**Exponential Q of a quarter-wave phase-shifted grating: limits and scaling**

**Conventions**

I take a single-mode waveguide with a uniform first-order grating of total length L and real field coupling κ > 0 per unit length. At the centre sits an extra section with a propagation phase of π/2 per pass. λ is the vacuum wavelength at midgap, ω₀ = 2πc/λ, n_g is the group index and v_g = c/n_g.

Premises: κ is far below the Bragg wavenumber, so the non-phase-matched terms are dropped; κ and n_g are constant over the band; the delay of the central section is neglected; the ends are reflectionless. There is no loss until I add it below.

Time dependence is exp(−iωt), and the detuning is δ = n_g(ω − ω₀)/c. The forward and backward amplitudes a, b obey

a′ = iδa + iκb,  b′ = −iδb − iκa.

The central section multiplies a by i and b by −i. Absorbing these factors into the amplitudes beyond it flips the sign of κ in the second half. I write x = κL.

The target is the large-x law

Q∞ = π n_g exp(κL)/(2κλ).

**What dimensions fix**

Let τ be the group delay at midgap. In these equations time enters through v_g alone, and the remaining quantities are two lengths, L and 1/κ. Hence

τ = (L/v_g) F(κL),

with F a pure function. A Lorentzian line of full width Δω has the amplitude 1/[1 − 2i(ω − ω₀)/Δω] and the central delay 2/Δω. This suggests the definition

Q_τ = ω₀τ/2 = (π n_g L/λ) F(κL).

So at fixed κ and L, Q_τ is proportional to n_g and to 1/λ, with no crossover in either. All the structure is in x. I also keep the linewidth definition Q_w = ω₀/Δω, with Δω the full width at half maximum, because the two need not agree at finite x.

**Solving the grating**

Squaring the coefficient matrix of the first half gives s² times the identity, with s² = κ² − δ². The transfer matrix of each half is therefore a cosh plus a sinh term. Set C = cosh(sL/2) and S = sinh(sL/2). Multiplying the halves gives the element that controls transmission:

T₂₂ = 1 − 2δ²S²/s² − 2iδCS/s,  t = 1/T₂₂.

Without loss the power transmission becomes

|t|² = 1/(1 + f²),  f = 2κδS²/s².

It equals 1 at midgap. The phase slope there is 2CS/κ = sinh(κL)/κ, so

F = sinh(x)/x,  Q_τ = π n_g sinh(κL)/(κλ).

An energy count confirms this. On resonance |a|² follows cosh² and |b|² follows sinh² of κ times the distance from the nearer end. The integral of |a|² + |b|² over both halves, per unit transmitted power, is sinh(κL)/κ. Dividing by v_g gives stored energy over throughput, which equals τ.

**Small κL**

Expanding F,

Q_τ = (π n_g L/λ)[1 + x²/6 + …].

The leading term is ω₀/2 times the one-pass group transit time L/v_g. The grating adds delay at second order in κ.

The linewidth behaves differently: below a threshold it does not exist. Half transmission needs |f| = 1. Outside the stop band, |δ| > κ, I put κL = q sinh η and δL = q cosh η, which turns the condition into

sinh(2η) sin²(q/2) = 1.

For each q this fixes η and hence x = q sinh η. The minimum over q is x_c = 1.21. Larger q cannot undercut it: sinh(2η) ≥ 1 gives x ≥ q sinh(½ asinh 1), which at q = π is already 1.43.

Inside the stop band let u = δ/κ. The bound y coth y − 1 ≤ y²/3 gives d(ln f)/du ≥ 1/u − x²u/6, so for x² < 6 f rises with u up to its band-edge value x²/2. For x < √2 there is thus no half-maximum point inside the band. My map is:

- x < x_c: transmission stays above one half, and Q_w is undefined.
- x_c ≤ x < √2: half-maximum points exist, but outside the stop band.
- x = √2: a half-maximum point sits at the band edge.
- x > √2: the first half-maximum point lies inside the stop band.

**Large κL**

For the delay definition the correction is immediate:

Q_τ = Q∞(1 − e^(−2x)).

For the linewidth I solve f = 1 near midgap. With u = δ/κ,

f = 2u sinh²(x/2){1 + u²[1 − (x/2)coth(x/2)] + …}.

At lowest order the half-width is u = 1/(cosh x − 1), which tends to 2e^(−x). Since Q_w = ω₀/(2κv_g u), this reproduces Q∞. Keeping the u² term gives

Q_w = Q∞[1 − 2e^(−x) + (5 − 2x)e^(−2x) + …].

So both definitions share the exponential law and its prefactor, but the linewidth approaches it at order e^(−x) and the delay at order e^(−2x). The full stop band is 2κv_g wide in angular frequency, so the line occupies a fraction 2e^(−κL) of it at leading order.

**Where the crossover lies**

My first idea was to intersect the two limiting forms of F, namely 1 and e^x/(2x). They never meet: e^x/(2x) has its minimum e/2 at x = 1, and e/2 exceeds 1. I therefore equate their relative errors,

1 − x/sinh x = 1/(e^(2x) − 1).

The left side rises and the right side falls, so the root is unique: x = 1.01.

The full F = sinh(x)/x is set against its two limiting forms, 1 and e^x/(2x), as functions of x = κL alone. F rises steadily away from the first and approaches the second from below. The exponential form turns upward again at small x, and its minimum, close to the marked point of equal relative errors, stays above 1.

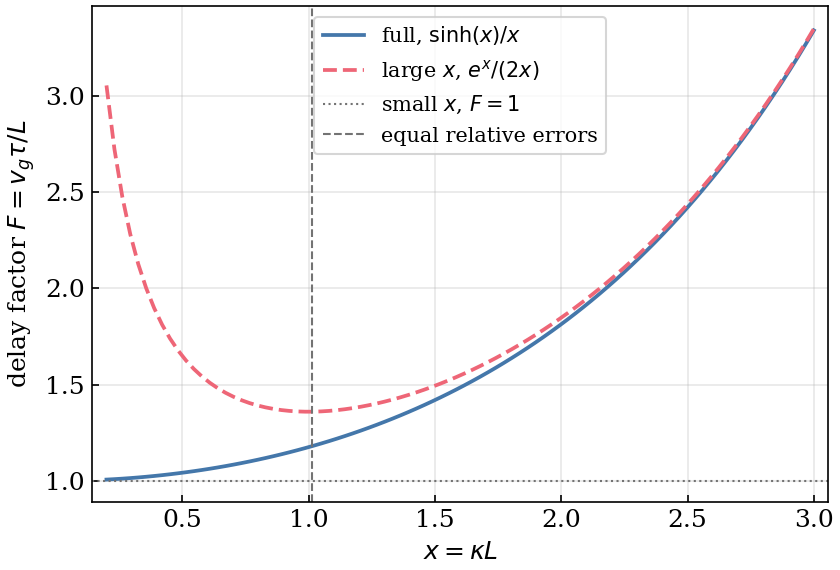

The same minimum is a trap when κ is varied at fixed L. Q∞ suggests that Q falls with κ for κL < 1. The full result gives

d ln Q_τ/d ln κ = x coth x − 1,

which is positive for every x > 0. The fall belongs to the asymptote used outside its range. The corresponding exponent for length is

d ln Q_τ/d ln L = x coth x.

It runs from 1 at small x to x at large x. The κ exponent runs from 0 to x − 1.

For a tolerance of 1 %, Q∞ represents Q_τ once x reaches 2.30. For Q_w the leading correction puts the boundary at x = 5.30.

**Adding weak loss**

Let α be the power attenuation per unit length. Uniform loss replaces δ by δ + iα/2. For x ≫ 1 and α ≪ κ, near midgap,

T₂₂ ≈ 1 + (α/2 − iδ)e^x/(2κ).

The half-width in δ is now 2κe^(−x) + α/2. The loaded value Q_l therefore obeys

1/Q_l = 1/Q∞ + 1/Q_i,  Q_i = 2π n_g/(λα),

and the peak transmission is (1 + Q∞/Q_i)^(−2). The controlling ratio is

Q∞/Q_i = α e^(κL)/(4κ),

from which n_g and λ have cancelled. The two regimes are:

- Q∞ ≪ Q_i: Q_l = Q∞(1 − Q∞/Q_i + …), still exponential in L.
- Q∞ ≫ Q_i: Q_l = Q_i(1 − Q_i/Q∞ + …), saturated, while the peak transmission falls as (Q_i/Q∞)².

They cross at

L_× = ln(4κ/α)/κ,

where Q_l = Q_i/2 and the peak transmission is 1/4. The growth rate d ln Q_l/dL = κQ_i/(Q_i + Q∞) has dropped there to κ/2.

**Numbers for the nitride filter**

I treat a model silicon nitride filter with κ = 10 per cm at λ = 1550 nm. The group index 2.0 and the attenuation α = 0.02 per cm are assumed, so the Q values below belong to the model.

Lossless values, with Q_w from the numerical root of f = 1:

L = 2 mm: κL = 2.0, Q∞ = 1.50 × 10⁴, Q_τ = 1.47 × 10⁴, Q_w = 1.07 × 10⁴
L = 4 mm: κL = 4.0, Q∞ = 1.11 × 10⁵, Q_τ = 1.11 × 10⁵, Q_w = 1.06 × 10⁵
L = 6 mm: κL = 6.0, Q∞ = 8.18 × 10⁵, Q_τ = 8.18 × 10⁵, Q_w = 8.14 × 10⁵
L = 8 mm: κL = 8.0, Q∞ = 6.04 × 10⁶, Q_τ = 6.04 × 10⁶, Q_w = 6.04 × 10⁶

The boundaries translate into lengths as follows:

- equal errors of the two limits of F: 1.01 mm
- first appearance of a half-maximum width: 1.21 mm
- half-maximum point at the band edge: 1.41 mm
- Q∞ within 1 % of Q_τ: 2.30 mm
- Q∞ within 1 % of Q_w, at leading order: 5.30 mm
- loss crossover L_×: 7.60 mm

I take L = 6 mm as the working design. It lies above both accuracy boundaries and below the loss crossover. With κ → 0 at this length, Q_τ would be 2.43 × 10⁴; the grating multiplies that by F = 33.6.

The loss ceiling is Q_i = 4.05 × 10⁶. It reduces the design to Q_l = 6.80 × 10⁵, a linewidth of 284 MHz in ordinary frequency, with peak transmission 0.692. The stop band is 47.7 GHz wide. Going to 8 mm gives Q_l = 2.43 × 10⁶ and peak transmission 0.161: more Q, bought with transmitted power.

The exponential also amplifies errors in κ. An assumed rise of 5 % in κ at the design length multiplies Q∞ by 1.29.

Inverting the law gives the length for a chosen Q:

L = ln[2κλQ/(π n_g)]/κ.

For Q = 1.0 × 10⁶ this is 6.20 mm without loss. If the same value is required of Q_l, I need Q∞ = Q/(1 − Q/Q_i), which adds −ln(1 − Q/Q_i)/κ = 0.283 mm. The extra length diverges as Q approaches Q_i, so within this model no length carries the filter past that ceiling.